## Mean waiting time for a run on one side of the centre line

**Model and conventions.** A control chart plots the line width of a polysilicon gate, one value per lot. In the model the plotted values are independent and normal with standard deviation $\sigma$. The centre line is the in-control mean $\mu_0$, and a sustained shift moves the mean to $\mu_0+\delta\sigma$. A point then falls above the centre line (U) with probability

$$p=\Phi(\delta)=\tfrac12\left[1+\operatorname{erf}\!\left(\delta/\sqrt2\right)\right]$$

and below it (D) with probability $q=1-p$. A point on the line has probability zero. The rule signals at the first point that completes $k$ successive points on one side, whichever side that is. The average run length, ARL, is the mean number of points up to and including the signal. Counting starts with the first point after the shift, and earlier points are discarded. For $\delta=$ 0.5, $p=$ 0.6915 and $q=$ 0.3085.

### The two-state model, $k=2$

For $k=1$ the first point signals, whatever $p$ is. The smallest case in which the two sides compete is $k=2$. Before the signal, the chart's memory is then the side of the last point, so there are two states, U and D. Let $a$ and $b$ be the mean numbers of further points needed from U and from D. From U, one more point is plotted; with probability $p$ it signals, and with probability $q$ it leads to D. The same argument from D gives the second equation:

$$a=1+q\,b,\qquad b=1+p\,a .$$

The solution is

$$a=\frac{1+q}{1-pq},\qquad b=\frac{1+p}{1-pq}.$$

The first point leads to U or D, so

$$\mathrm{ARL}_2=1+pa+qb=\frac{2+pq}{1-pq}.$$

Let $h_U$ and $h_D$ be the probabilities that the signal comes from the upper side, starting from U and from D. They obey $h_U=p+q\,h_D$ and $h_D=p\,h_U$. Hence $h_U=p/(1-pq)$, and from the start

$$P_U=p\,h_U+q\,h_D=\frac{p^2(1+q)}{1-pq}.$$

With the shift, $\mathrm{ARL}_2=$ 2.814 and $P_U=$ 0.795. Without it, $p=\tfrac12$ and $\mathrm{ARL}_2=$ 3.

### The general statement

Take $0<p<1$ and any integer $k\ge1$. Let $M_U$ be the mean waiting time for $k$ successive U points when D runs are ignored. It is finite, because each separate block of $k$ points is all U with probability $p^k$.

Plot points until the first D or until $k$ U points have come, whichever is earlier. This stage lasts longer than $n$ points, for $0\le n<k$, if the first $n$ points are all U. Its mean length is therefore $\sum_{n=0}^{k-1}p^n=(1-p^k)/q$. With probability $1-p^k$ it ends in a D, and the wait starts afresh:

$$M_U=\frac{1-p^k}{q}+(1-p^k)M_U
\quad\Rightarrow\quad M_U=\frac{1-p^k}{q\,p^k}.$$

Exchanging $p$ and $q$ gives $M_D=(1-q^k)/(p\,q^k)$.

Now restore both sides. To reach a U run, first wait for the two-sided signal. If it came from the lower side, with probability $P_D$, the last point was D, no U run is in progress, and the whole mean wait $M_U$ remains:

$$M_U=\mathrm{ARL}+P_D M_U
\quad\Rightarrow\quad P_U=\frac{\mathrm{ARL}}{M_U}.$$

Likewise $P_D=\mathrm{ARL}/M_D$. Since $P_U+P_D=1$,

$$\boxed{\frac1{\mathrm{ARL}}=\frac1{M_U}+\frac1{M_D}
=\frac{q\,p^k}{1-p^k}+\frac{p\,q^k}{1-q^k}}$$

For $p=q=\tfrac12$ each term equals $1/[2(2^k-1)]$, so $\mathrm{ARL}=2^k-1$.

### Comparison

At $k=2$, the factors $1-p^2=q(1+p)$ and $1-q^2=p(1+q)$ reduce the general statement to

$$\frac1{\mathrm{ARL}_2}=\frac{p^2}{1+p}+\frac{q^2}{1+q}
=\frac{p^2+q^2+pq}{(1+p)(1+q)}=\frac{1-pq}{2+pq},$$

which is the two-state result for every $p$ between 0 and 1. The ratio $\mathrm{ARL}_2/M_U$ also reproduces $P_U$, because $2+pq=(1+p)(1+q)$.

The table evaluates the general formulas for the two-point rule and for the rule of 8. All entries except those in the last row are for the shifted process.

| Quantity | $k=2$ | $k=8$ |
|---|---:|---:|
| $M_U$ (points) | 3.54 | 58.8 |
| $M_D$ (points) | 13.7 | 1.76 × 10⁴ |
| ARL (points) | 2.81 | 58.6 |
| $P_U$ | 0.795 | 0.997 |
| ARL without shift (points) | 3 | 255 |

The shift divides the ARL by 1.07 for $k=2$ and by 4.35 for $k=8$. In this model the longer run thus separates the shifted from the unshifted process by a larger ratio, at the price of a longer wait: 58.6 points on average instead of 2.8.

The ARL of the rule of 8 falls steeply as the shift grows, while that of the two-point rule changes far less. Both are plotted against $\delta$ on a logarithmic scale, together with the one-sided wait $M_U$ for $k=8$. Without a shift this $M_U$ is twice the ARL, but at $\delta=$ 0.5 the two curves have almost merged, since nearly all signals then come from the upper side.

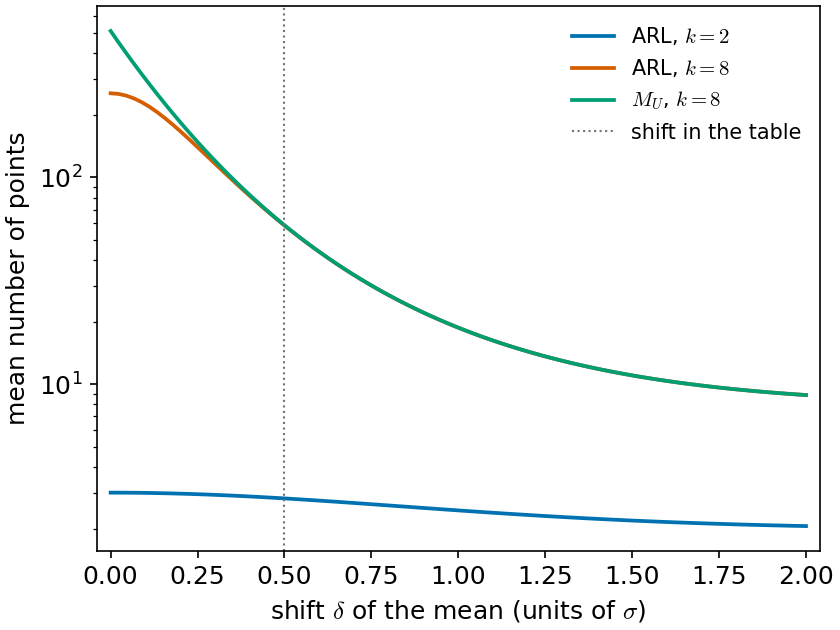

